# Two-moment grouping of cluster sizes and its positivity limit

## Premises and notation

A void in silicon is labelled by its size $n$, the number of missing atoms. The concentration of voids of size $n$ is $c_n\ge 0$. A group is a block of $w>1$ consecutive sizes

$$a,\;a+1,\;\dots,\;b,\qquad b=a+w-1,\qquad n_c=\frac{a+b}{2},$$

with $n_c$ its centre. For each group a grouped solver stores two moments in place of $w$ concentrations:

$$N=\sum_{n=a}^{b}c_n>0,\qquad M=\sum_{n=a}^{b}n\,c_n .$$

$N$ is the concentration of voids in the group and $M$ the concentration of missing atoms they contain. The mean size is $\bar n=M/N$, and its offset from the centre is $\delta=\bar n-n_c$. Since $c_n\ge0$, the mean obeys $a\le\bar n\le b$.

The concentrations inside the group are rebuilt from the two moments by a function $f(n)$ that is linear in $n$. The symbol $\lfloor x\rfloor$ denotes the largest integer not above $x$.

## Results

**A. Distribution.** One linear function reproduces both $N$ and $M$:

$$f(n)=\frac{N}{w}+\frac{12N(\bar n-n_c)(n-n_c)}{w(w^2-1)} .\tag{1}$$

**B. Positivity limit.** $f(n)\ge0$ at every size of the group if and only if

$$|\bar n-n_c|\le\frac{w+1}{6}. \tag{2}$$

Equivalently, the mean lies in the middle third of the interval from $a-1$ to $b+1$:

$$a-1+\frac{w+1}{3}\;\le\;\bar n\;\le\;a-1+\frac{2(w+1)}{3}. \tag{3}$$

**C. Doubling groups.** If each group is twice as wide as the one before and covers the sizes $w+1$ to $2w$, then a population $c_n\propto n^{-p}$ with $p>3$ violates (2) in every sufficiently wide group. With $0\le p<3$ it satisfies (2) in every sufficiently wide group.

**D. Repair.** If $\bar n$ lies below the range (3), let $s=\bar n-(a-1)$. The linear distribution on the lowest

$$v=\lfloor 3s\rfloor-1 \tag{4}$$

sizes of the group, with zero on the others, is nonnegative and has the same $N$ and $M$. A mean above the range is treated by the reflection $n\to a+b-n$.

## Proof of A

Write $n=a+m$ with $m=0,\dots,w-1$, so that $n-n_c=m-(w-1)/2$. The sizes lie symmetrically about $n_c$, hence

$$\sum_{n=a}^{b}(n-n_c)=0. \tag{5}$$

For the squares, use $\sum m=w(w-1)/2$ and $\sum m^2=w(w-1)(2w-1)/6$:

$$\sum_{n=a}^{b}(n-n_c)^2=\frac{w(w-1)(2w-1)}{6}-\frac{w(w-1)^2}{4}
=\frac{w(w-1)\,[\,2(2w-1)-3(w-1)\,]}{12}.$$

The bracket equals $w+1$, so

$$\sum_{n=a}^{b}(n-n_c)^2=\frac{w(w^2-1)}{12}. \tag{6}$$

Every linear function of $n$ can be written $f(n)=A+B(n-n_c)$. By (5), the number condition $\sum f=N$ becomes $wA=N$, which gives $A=N/w$.

Given the number condition, the condition $\sum n f=N\bar n$ is equivalent to $\sum(n-n_c)f=N\delta$. By (5) and (6) this reads

$$B\,\frac{w(w^2-1)}{12}=N\delta,\qquad B=\frac{12N\delta}{w(w^2-1)} .$$

For $w>1$ the factor $w(w^2-1)$ is positive, so both coefficients exist and are unique. Inserting them gives (1).

## Proof of B

A linear function on an interval takes its smallest value at an end. The ends of the group lie at $n-n_c=\pm(w-1)/2$. The smaller end value is the one at which $\delta(n-n_c)$ is not positive, and there

$$f_{\min}=\frac{N}{w}\left[1-\frac{12|\delta|}{w^2-1}\,\frac{w-1}{2}\right]
=\frac{N}{w}\left[1-\frac{6|\delta|}{w+1}\right]. \tag{7}$$

Since $N/w>0$, $f_{\min}\ge0$ holds if and only if $|\delta|\le(w+1)/6$. This is (2).

The centre can be written $n_c=a-1+(w+1)/2$. Subtracting and adding $(w+1)/6$ gives the two bounds in (3).

**The limit belongs to the linear form, not to the data.** Every mean with $a\le\bar n\le b$ is reached by a nonnegative population. One such population puts $N(b-\bar n)/(w-1)$ at size $a$ and $N(\bar n-a)/(w-1)$ at size $b$. Its sum is $N$, and its mean is

$$\frac{a(b-\bar n)+b(\bar n-a)}{w-1}=\frac{(b-a)\bar n}{w-1}=\bar n .$$

The attainable means therefore span a length $w-1$, while (3) admits a length $(w+1)/3$. The admitted share is

$$\frac{w+1}{3(w-1)},$$

which equals 1 for $w=2$ and tends to $1/3$ as $w\to\infty$. A pair of sizes is thus free of the difficulty, and a wide group is not.

**Extent of the negative part.** Let $\delta<-(w+1)/6$, so that the upper end is negative. Setting (1) to zero gives the crossing point

$$n_0=n_c+\frac{w^2-1}{12|\delta|}. \tag{8}$$

The negative sizes run from $n_1=\lfloor n_0\rfloor+1$ to $b$, and their number is $q=b-\lfloor n_0\rfloor$. The values of $f$ on them form an arithmetic progression, whose sum is

$$\sum_{n=n_1}^{b}f(n)=\frac q2\,[\,f(n_1)+f(b)\,]. \tag{9}$$

## What a negative end value does to the solver

Let voids grow by capture of single vacancies, with a rate $k_n>0$ per void of size $n$, and let no other process act. Capture at size $b$ moves a void into the next group. Captures at smaller sizes leave it in its own group. If no voids enter from below, the rates of change of the two void concentrations are

$$\frac{dN}{dt}=-k_b f(b),\qquad \frac{dN_+}{dt}=k_b f(b)\quad\text{for an empty next group},$$

where $N_+$ belongs to the next group. If $f(b)<0$, an explicit Euler step of any length $\Delta t>0$ produces $N_+=\Delta t\,k_bf(b)<0$.

The two rates still add to zero. A check of the total void number therefore passes while one group has become negative, so condition (2) has to be tested separately.

## Proof of C

Resolve the sizes 1 to $w_0$ individually and let the groups that follow have widths $w_0,2w_0,4w_0,\dots$. The first group starts at $w_0+1$. If a group of width $w$ starts at $w+1$, it ends at $2w$, and the next one, of width $2w$, starts at $2w+1$. By induction every group covers the sizes $w+1$ to $2w$.

With $a-1=w$, condition (3) becomes

$$\frac{4w+1}{3}\le\bar n\le\frac{5w+2}{3}. \tag{10}$$

Divided by $w$, the bounds tend to $4/3$ and $5/3$ as $w\to\infty$.

For $c_n\propto n^{-p}$ set $x=n/w$. The sums for $N$ and $M$ are then, up to common factors, Riemann sums with step $1/w$ on the interval from 1 to 2. Their integrands are continuous, so

$$\frac{\bar n}{w}\;\to\;\mu(p)=\frac{\int_1^2x^{1-p}\,dx}{\int_1^2x^{-p}\,dx}. \tag{11}$$

Let $\langle\cdot\rangle$ be the average over $1\le x\le2$ with weight $x^{-p}$, so that $\mu=\langle x\rangle$. Differentiating (11) with respect to $p$ brings down a factor $-\ln x$ in each integral:

$$\frac{d\mu}{dp}=-\big[\langle x\ln x\rangle-\langle x\rangle\langle\ln x\rangle\big]. \tag{12}$$

The bracket is the covariance of $x$ and $\ln x$. It equals half the average of $(x-y)(\ln x-\ln y)$ over two independent values $x,y$ with the same weight. This product is positive for $x\ne y$, so $\mu$ decreases strictly with $p$.

Two values fix the ranges:

$$\mu(0)=\frac{3/2}{1}=\frac32,\qquad \mu(3)=\frac{1/2}{3/8}=\frac43 .$$

For $p>3$ the limit $\mu(p)$ lies strictly below $4/3$, so $\bar n$ falls below the lower bound in (10) once $w$ is large enough. For $0\le p<3$ it lies strictly above $4/3$ and not above $3/2$, so both bounds hold once $w$ is large enough. This proves C. At $p=3$ the limit alone does not decide.

## Proof of D

Let $\bar n$ lie below the range (3). Then $3s<w+1$, and $\bar n\ge a$ gives $s\ge1$.

1. **The width is possible.** From $s\ge1$ follows $\lfloor3s\rfloor\ge3$, so $v\ge2$. From $3s<w+1$ follows $\lfloor3s\rfloor\le w$, because $\lfloor3s\rfloor$ is an integer. Hence $v\le w-1$, and the narrowed support fits into the group.
2. **The positivity condition holds.** Applied to the sizes $a$ to $a+v-1$, condition (3) reads
$$v+1\le3s\le2(v+1).$$
The left part holds because $v+1=\lfloor3s\rfloor$. For the right part, $3s<\lfloor3s\rfloor+1=v+2\le2(v+1)$.
3. **The moments are kept.** Result A applied to the narrowed support, with the same $N$ and $\bar n$, reproduces $N$ and $M$. The sizes set to zero add nothing to either sum.

The left inequality in step 2 also shows that $v$ is the largest width that works for a support starting at $a$. The reflection $n\to a+b-n$ maps the group onto itself and turns a mean above the range into one below it, so the same proof covers that case.

For a mean below the range, the repaired distribution vanishes at $b$, since $v\le w-1$. In the capture model above, no void then crosses the upper edge as long as this repair is in force. In this case the repair thus replaces a negative flux by zero.

## Illustration: a void group of width 1000

Consider a model population of voids in silicon, sorted into doubling groups. The group of width $w=$ 1000 covers the sizes 1001 to 2000, and its centre is $n_c=$ 1500.5. It holds a given concentration $N=$ 10¹⁰ cm$^{-3}$. Inside the group the model takes $c_n\propto n^{-p}$ with the assumed exponent $p=$ 4. The numbers below are results of this model.

**Test of the limit.** Summing over the group gives the mean size $\bar n=$ 1286.3. The offset has magnitude $|\delta|=$ 214.2, while (2) allows $(w+1)/6=$ 166.8. The limit is violated, although every $c_n$ of the model is positive.

**Negative part.** By (8) the linear distribution crosses zero at $n_0=$ 1889.5. It is negative at the uppermost 111 sizes. By (9) their concentrations add up to minus 1.58 percent of $N$.

**Repair.** Here $s=$ 286.3, and (4) gives $v=$ 857. The narrowed support ends at size 1857. On it the offset has magnitude 142.7, below the limit $(v+1)/6=$ 143.0.

The end values of the group, in cm$^{-3}$, are:

| Distribution | at the lowest size $a$ | at the highest size $b$ |
|---|---|---|
| model population | 3.42 × 10⁷ | 2.15 × 10⁶ |
| linear on the full group, (1) | 2.28 × 10⁷ | −2.84 × 10⁶ |
| linear on the narrowed support | 2.33 × 10⁷ | 0 |

All three rows have the same void concentration and the same concentration of missing atoms. The full-group linear distribution would send a negative flux into the next group, and the narrowed one sends none.

The linear distribution on the full group crosses zero at $n_0=$ 1889.5, before the upper edge of the group. It is plotted against void size together with the model population and the repaired distribution, for $w=$ 1000, $N=$ 10¹⁰ cm$^{-3}$ and $p=$ 4. The repaired distribution falls more steeply than the full-group line, but it stays nonnegative and is zero above size 1857.

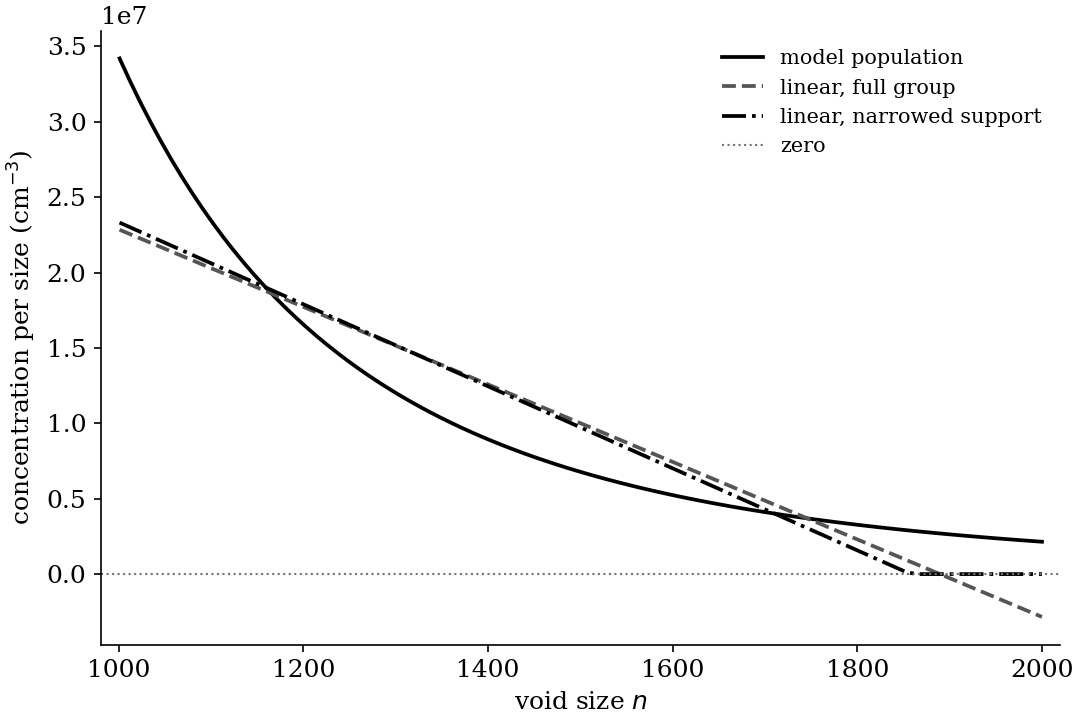

